# The relativistic Thomas–Reiche–Kuhn sum rule

## Statement

An electron of mass $m$ is described by the Dirac Hamiltonian

$$H=\beta mc^2+c\,\boldsymbol\alpha\cdot\mathbf p+V(\mathbf r),\tag{1}$$

where the static potential energy $V$ is a real function of position times the unit matrix. In the standard representation $\beta=\mathrm{diag}(1,1,-1,-1)$, the matrices $\alpha_j$ have the Pauli matrices $\sigma_j$ in their off-diagonal blocks, and $\Sigma_j$ has $\sigma_j$ in both diagonal blocks. Energies include the rest energy.

The eigenstates $|n\rangle$ are taken to be complete and to form two branches separated by a gap. As $c\to\infty$, $E_n-mc^2$ stays finite on the positive-energy branch $(+)$, and $E_n+mc^2$ stays finite on the negative-energy branch $(-)$. Sums over $n$ include integrals over the continua. Order symbols count powers of $1/c$ in a formal expansion at fixed $m$, $\hbar$ and $V$.

Let $|a\rangle$ be a normalised, exponentially decaying bound state of the positive branch. Its dipole oscillator strengths for polarisation along $z$, and their sums over each branch, are

$$f^z_{na}=\frac{2m}{\hbar^2}(E_n-E_a)\,|\langle n|z|a\rangle|^2,\qquad S^z_\pm=\sum_{n\in\pm}f^z_{na}.\tag{2}$$

The averages over the three Cartesian directions are written $S_\pm$.

**Whole spectrum.** Without any expansion, the oscillator strengths sum to zero:

$$S^z_++S^z_-=0,\qquad S_++S_-=0.\tag{3}$$

**Separate branches.** Let $\langle\cdots\rangle_0$ be the expectation value in the nonrelativistic limit of $|a\rangle$. Then

$$S^z_+=-S^z_-=1-\frac{\langle p^2+2p_z^2\rangle_0}{2m^2c^2}+O(c^{-4}).\tag{4}$$

Averaging over directions replaces $p_z^2$ by $p^2/3$, so that

$$S_+=-S_-=1-\frac{5\langle p^2\rangle_0}{6m^2c^2}+O(c^{-4}).\tag{5}$$

The nonrelativistic Thomas–Reiche–Kuhn value, 1, is thus the limit of the positive-energy part, and the negative-energy part cancels it.

**Hydrogen-like ions.** For a fixed point nucleus of charge $Ze$ and a state of principal quantum number $N$, through second order in $Z\alpha$,

$$S_+=-S_-=1-\frac{5(Z\alpha)^2}{6N^2}.\tag{6}$$

Here $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, without index or bold type, is the fine-structure constant. Equation (6) gives $1-\tfrac56(Z\alpha)^2$ for $1s_{1/2}$ and $1-\tfrac5{24}(Z\alpha)^2$ for $2s_{1/2}$.

## First derivation: double commutators and block diagonalisation

### The whole spectrum

Let $A$ be a self-adjoint operator with eigenvalues $A_n$, and let $X$ be Hermitian. Inserting the complete set of eigenstates of $A$ into $[X,[A,X]]=2XAX-X^{2}A-AX^{2}$ gives

$$\langle a|[X,[A,X]]|a\rangle=2\sum_n(A_n-A_a)\,|\langle n|X|a\rangle|^2.\tag{7}$$

Take $A=H$ and $X=z$. With $[z,p_z]=i\hbar$,

$$[H,z]=-i\hbar c\,\alpha_z,\qquad [z,[H,z]]=0,$$

because $\alpha_z$ is a constant matrix. The same holds for $x$ and $y$, which proves (3).

One way to obtain $S^z_+$ from (7) is to make the positive branch the complete spectrum of an operator of its own. A Foldy–Wouthuysen transformation does this.

### The transformed Hamiltonian

Call an operator even if it commutes with $\beta$ and odd if it anticommutes with $\beta$. Odd operators couple the upper and lower pairs of components. Define

$$K=c\,\boldsymbol\alpha\cdot\mathbf p,\qquad G=\frac{\beta K}{2mc^2}.$$

The generator $G$ is odd, anti-Hermitian and of order $1/c$, and it obeys $[G,\beta mc^2]=-K$. In the nested-commutator series for $e^GHe^{-G}$, the $j$-fold commutator of $G$ with $K$ therefore carries the coefficient $1/j!-1/(j+1)!$. This is $0$, $\tfrac12$, $\tfrac13$, $\tfrac18$ for $j$ from zero to three, and

$$e^GHe^{-G}=\beta mc^2+V+\tfrac12[G,K]+\tfrac18[G,[G,[G,K]]]+\tfrac12[G,[G,V]]+\Omega+\cdots.$$

Here $\Omega=[G,V]+\tfrac13[G,[G,K]]$ is odd and of order $1/c$. The omitted odd terms start at $c^{-3}$ and the omitted even terms at $c^{-4}$. From $K^2=c^2p^2$ and $\alpha_j\alpha_k=\delta_{jk}+i\epsilon_{jkl}\Sigma_l$, the even terms are

$$\tfrac12[G,K]=\frac{\beta p^2}{2m},\qquad \tfrac18[G,[G,[G,K]]]=-\frac{\beta p^4}{8m^3c^2},$$

$$\tfrac12[G,[G,V]]=\frac{\hbar^2\nabla^{2}V+2\hbar\,\boldsymbol\Sigma\cdot(\nabla V\times\mathbf p)}{8m^2c^2}.$$

A second transformation, with the generator $\beta\Omega/(2mc^2)$ of order $c^{-3}$, removes $\Omega$. It and all later transformations change the even parts of $H$ and $z$ first at order $c^{-4}$. The upper block of the Hamiltonian is then $mc^2+h$, where, through order $c^{-2}$,

$$h=h_0-\frac{p^4}{8m^3c^2}+\frac{\hbar^2\nabla^{2}V}{8m^2c^2}+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2c^2},\qquad h_0=\frac{p^2}{2m}+V.\tag{8}$$

The three corrections are the mass-velocity, Darwin and spin-orbit terms. The eigenfunctions of $h$ represent the positive branch and are complete among two-component functions.

### The transformed coordinate

The coordinate has to undergo the same transformation. Since $[G,z]=-i\hbar\beta\alpha_z/(2mc)$,

$$e^Gze^{-G}=z-\frac{i\hbar\beta\alpha_z}{2mc}+\frac{\hbar\,(\mathbf p\times\boldsymbol\Sigma)_z}{4m^2c^2}+O(c^{-3}).$$

The second term is odd and has no matrix elements within the positive branch. Those matrix elements belong to the upper block,

$$z_+=z+d,\qquad d=\frac{\hbar\,(\mathbf p\times\boldsymbol\sigma)_z}{4m^2c^2},\tag{9}$$

whose next correction is of order $c^{-4}$.

### The positive-energy sum

Equation (7) with $A=h$ and $X=z_+$ shows that $S^z_+$ is $m/\hbar^2$ times the expectation value of $[z_+,[h,z_+]]$ in the transformed state. Expanding,

$$[z_+,[h,z_+]]=[z,[h,z]]+[d,[h_0,z]]+[z,[h_0,d]]+O(c^{-4}).$$

The second term vanishes because $[h_0,z]=-i\hbar p_z/m$ commutes with $d$. The third vanishes because $[h_0,d]=[V,d]$ contains $\nabla V$ and $\boldsymbol\sigma$ but no momentum, and so commutes with $z$.

The first term equals $\hbar^2\,\partial^2h/\partial p_z^2$. The potential and the Darwin term contain no momentum, and the spin-orbit term is linear in it, so all three drop out. With $\partial^2p^4/\partial p_z^2=4p^2+8p_z^2$,

$$\frac{m}{\hbar^2}[z,[h,z]]=1-\frac{p^2+2p_z^2}{2m^2c^2}.\tag{10}$$

The correction already carries the factor $c^{-2}$, so its expectation value may be taken in the nonrelativistic state. This gives $S^z_+$ as in (4), and (3) gives $S^z_-$. At this order the whole departure from 1 comes from the mass-velocity term.

## Second derivation: gauge invariance and spectral moments

### The whole spectrum

For real $k$, consider the operator

$$H_k=e^{-ikz}He^{ikz}=H+\hbar ck\,\alpha_z.$$

The added term is the coupling to a constant vector potential, which is a pure gauge. The state $e^{-ikz}|a\rangle$ is an eigenstate of $H_k$ with the eigenvalue $E_a$ for every $k$. The part of this eigenvalue equation linear in $k$, projected on $\langle n|$, reads

$$\hbar c\,\langle n|\alpha_z|a\rangle=i\Delta_n\langle n|z|a\rangle,\qquad \Delta_n=E_n-E_a.$$

Hence $\alpha_z$ does not connect $|a\rangle$ with states of the same energy. For all other states the oscillator strength becomes

$$f^z_{na}=\frac{2mc^2\,w_n}{\Delta_n},\qquad w_n=|\langle n|\alpha_z|a\rangle|^2.\tag{11}$$

Now treat $\hbar ck\,\alpha_z$ by Rayleigh–Schrödinger perturbation theory. The state $|a\rangle$ is a correct zeroth-order state even in a degenerate level, since it is the limit of an eigenstate of $H_k$. Its second-order shift is

$$\delta E^{(2)}=-\hbar^2c^2k^2\sum_{\Delta_n\ne0}\frac{w_n}{\Delta_n}=-\frac{\hbar^2k^2}{2m}\,(S^z_++S^z_-).$$

The eigenvalue does not depend on $k$, so this shift is zero, which proves (3).

### Reduction of the negative-energy sum to two moments

On the negative branch write $\Delta_n=-2mc^2-\eta_n$, where $\eta_n$ is of order $c^0$. Expanding the denominator in (11) gives

$$S^z_-=-W_-+\frac{1}{2mc^2}\sum_{n\in-}w_n\eta_n+O(c^{-4}),\qquad W_\pm=\sum_{n\in\pm}w_n.\tag{12}$$

Both sums on the right follow from moments of $w_n$ over the whole spectrum, once the share of the positive branch is subtracted.

### The zeroth moment

Completeness and $\alpha_z^2=1$ give $W_++W_-=1$. For a positive-energy state with upper components $\varphi_n$ and lower components $\chi_n$, the lower half of the Dirac equation is

$$(E_n+mc^2-V)\,\chi_n=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi_n,$$

so that $\chi_n=\boldsymbol\sigma\cdot\mathbf p\,\varphi_n/(2mc)+O(c^{-3})$. Substituted into the upper half, this shows that at leading order the $\varphi_n$ are the complete set of Schrödinger eigenfunctions with spin. The anticommutator $\{\sigma_z,\boldsymbol\sigma\cdot\mathbf p\}=2p_z$ then gives

$$\langle n|\alpha_z|a\rangle=\langle\varphi_n|\sigma_z|\chi_a\rangle+\langle\chi_n|\sigma_z|\varphi_a\rangle=\frac{\langle\varphi_n|p_z|\varphi_a\rangle}{mc}+O(c^{-3}).$$

Squaring and summing over the $\varphi_n$,

$$W_+=1-W_-=\frac{\langle p_z^2\rangle_0}{m^2c^2}+O(c^{-4}).\tag{13}$$

### The first moment

The matrix $\alpha_z$ anticommutes with $\beta$, $\alpha_x$ and $\alpha_y$, and commutes with $V$. Therefore

$$\alpha_zH\alpha_z=-H+2\left(V+c\,\alpha_zp_z\right),$$

and completeness gives

$$\sum_nw_n\Delta_n=\langle a|\alpha_z(H-E_a)\alpha_z|a\rangle=-2\langle a|(E_a-V)|a\rangle+2c\,\langle a|\alpha_zp_z|a\rangle.$$

Through order $c^0$, the Schrödinger equation gives $\langle a|(E_a-V)|a\rangle=mc^2+\langle p^2\rangle_0/(2m)$. To the same order, the expression for $\chi_a$ gives $c\,\langle a|\alpha_zp_z|a\rangle=\langle p_z^2\rangle_0/m$. Thus

$$\sum_nw_n\Delta_n=-2mc^2-\frac{\langle p^2\rangle_0}{m}+\frac{2\langle p_z^2\rangle_0}{m}+O(c^{-2}).\tag{14}$$

On the positive branch $w_n$ is of order $c^{-2}$ and $\Delta_n$ of order $c^0$, so that branch contributes to the remainder of (14). By (13), the negative branch contributes

$$-2mc^2W_--\sum_{n\in-}w_n\eta_n=-2mc^2+\frac{2\langle p_z^2\rangle_0}{m}-\sum_{n\in-}w_n\eta_n+O(c^{-2}).$$

Comparison with (14) yields

$$\sum_{n\in-}w_n\eta_n=\frac{\langle p^2\rangle_0}{m}+O(c^{-2}).\tag{15}$$

The weighted mean distance from $E_a$ to the negative-energy states thus exceeds $2mc^2$ by twice the kinetic energy.

### The negative-energy sum

Inserting (13) and (15) into (12),

$$S^z_-=-1+\frac{\langle p_z^2\rangle_0}{m^2c^2}+\frac{\langle p^2\rangle_0}{2m^2c^2}+O(c^{-4}).\tag{16}$$

This is $S^z_-$ as in (4), and (3) gives $S^z_+$. The first correction is the weight lost to the positive branch, and the second comes from the enlarged energy denominator.

## The $2s_{1/2}$ state of hydrogen-like silver

For $V=-Ze^2/(4\pi\varepsilon_0r)$, the nonrelativistic virial theorem equates the kinetic energy to the binding energy $(Z\alpha)^2mc^2/(2N^2)$. Hence

$$\frac{\langle p^2\rangle_0}{m^2c^2}=\frac{(Z\alpha)^2}{N^2},$$

which turns (5) into (6). In an s state $\langle p_z^2\rangle_0=\langle p^2\rangle_0/3$, so (4) and (5) give $S^z_\pm=S_\pm$ through order $c^{-2}$.

Hydrogen-like silver is modelled as one electron bound to a fixed point charge with $Z$ = 47, for which $Z\alpha$ = 0.3430. This is below $\sqrt3/2$, so the Dirac–Coulomb operator is essentially self-adjoint. Its bound states decay exponentially and are separated by a gap from the continuum $E\le-mc^2$. The table lists the terms through order $(Z\alpha)^2$, with the $1s_{1/2}$ state for comparison.

| Quantity | Formula | $2s_{1/2}$ | $1s_{1/2}$ |
|---|---|---|---|
| $\langle p^2\rangle_0/(mc)^2$ | $(Z\alpha)^2/N^2$ | 0.0294 | 0.1176 |
| Lost weight $W_+$ | $(Z\alpha)^2/(3N^2)$ | 0.0098 | 0.0392 |
| Denominator term | $(Z\alpha)^2/(2N^2)$ | 0.0147 | 0.0588 |
| Deficit $1-S_+$ | $5(Z\alpha)^2/(6N^2)$ | 0.0245 | 0.0980 |
| $S_+=-S_-$ | Eq. (6) | 0.9755 | 0.9020 |

To this order the positive-energy oscillator strengths of the $2s_{1/2}$ state sum to 0.9755, which is 2.45 % below the nonrelativistic value, and the negative-energy strengths sum to -0.9755. Two fifths of the deficit are lost weight and three fifths come from the denominator. The $1s_{1/2}$ deficit is four times the $2s_{1/2}$ deficit.

The deficits grow as $Z^2$ and keep these proportions along the hydrogen-like sequence, reaching 0.0245 for $2s_{1/2}$ and 0.0980 for $1s_{1/2}$ at silver, $Z$ = 47. The figure plots $1-S_+$ from (6) against $Z$ for both states, together with the lost weight and the denominator term that add up to the $2s_{1/2}$ deficit. All curves are for a fixed point nucleus and omit terms of order $(Z\alpha)^4$.

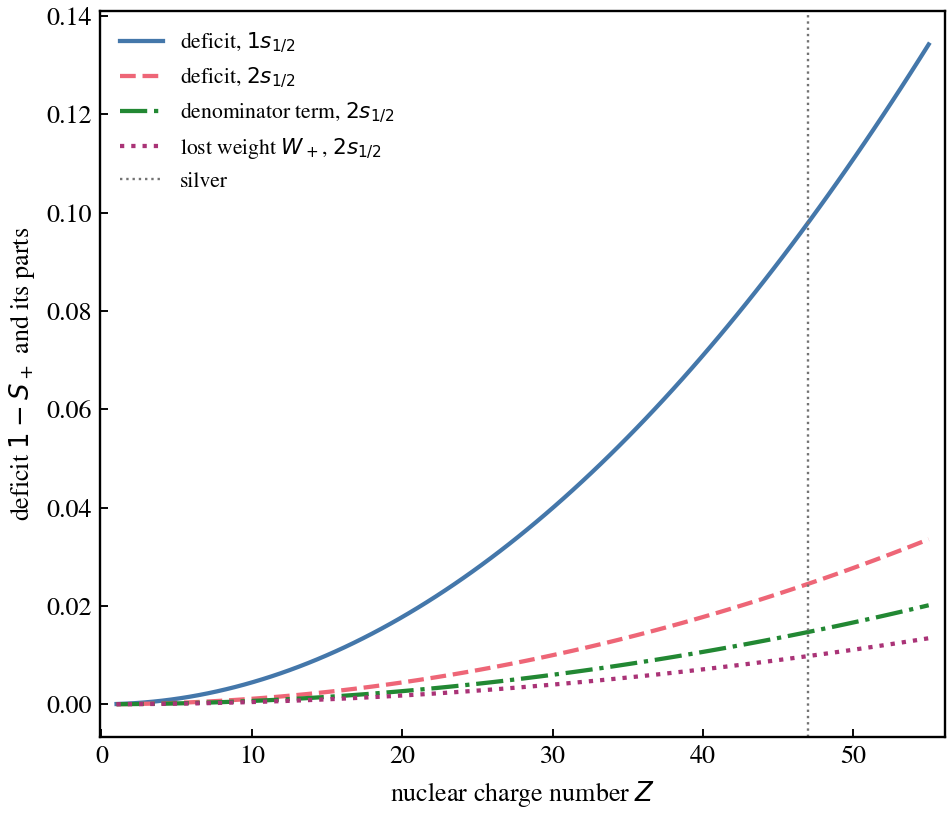

## What each route assumes

**Both routes** use the one-electron Hamiltonian (1), the dipole operator $\mathbf r$, and a complete set of eigenstates in which both branches are counted. Equation (3) needs no expansion and no separation of the branches. Equations (4) to (6) need the gap, a finite $\langle p^2\rangle_0$, and an expansion in $1/c$ carried out term by term. For the Coulomb potential this is an expansion in $Z\alpha$.

**The first route** obtains (3) from two properties of $H$: it is linear in $\mathbf p$, and $V$ commutes with $\mathbf r$. The state $z|a\rangle$ must lie in the domain of $H$ for (7) to apply. For the branch sum, the route assumes that the unitary transformation separating the branches can be expanded in $1/c$, and that $V$ has two derivatives. For the Coulomb potential these are taken as distributions, and the Darwin term is a delta function that commutes with $z$. The route computes $S_+$ directly and infers $S_-$.

**The second route** obtains (3) from gauge invariance. It assumes that $e^{-ikz}|a\rangle$ can be expanded in $k$, which the exponential decay ensures. For the branch sum it uses the commutation of $V$ with $\alpha_z$ and the nonrelativistic limit of the positive-energy states, but no negative-energy wave function and no derivative of $V$. It assumes that the order counting survives summation: $\sum_{n\in+}w_n\Delta_n$ is of order $c^{-2}$, and $\sum_{n\in-}w_n\eta_n^2$ is of order $c^0$. The route computes $S_-$ directly and infers $S_+$.

Neither (10) nor (16) relies on (3). The expectation value of (10) and the sum (16) add to zero, which confirms the cancellation of the two branches through order $c^{-2}$.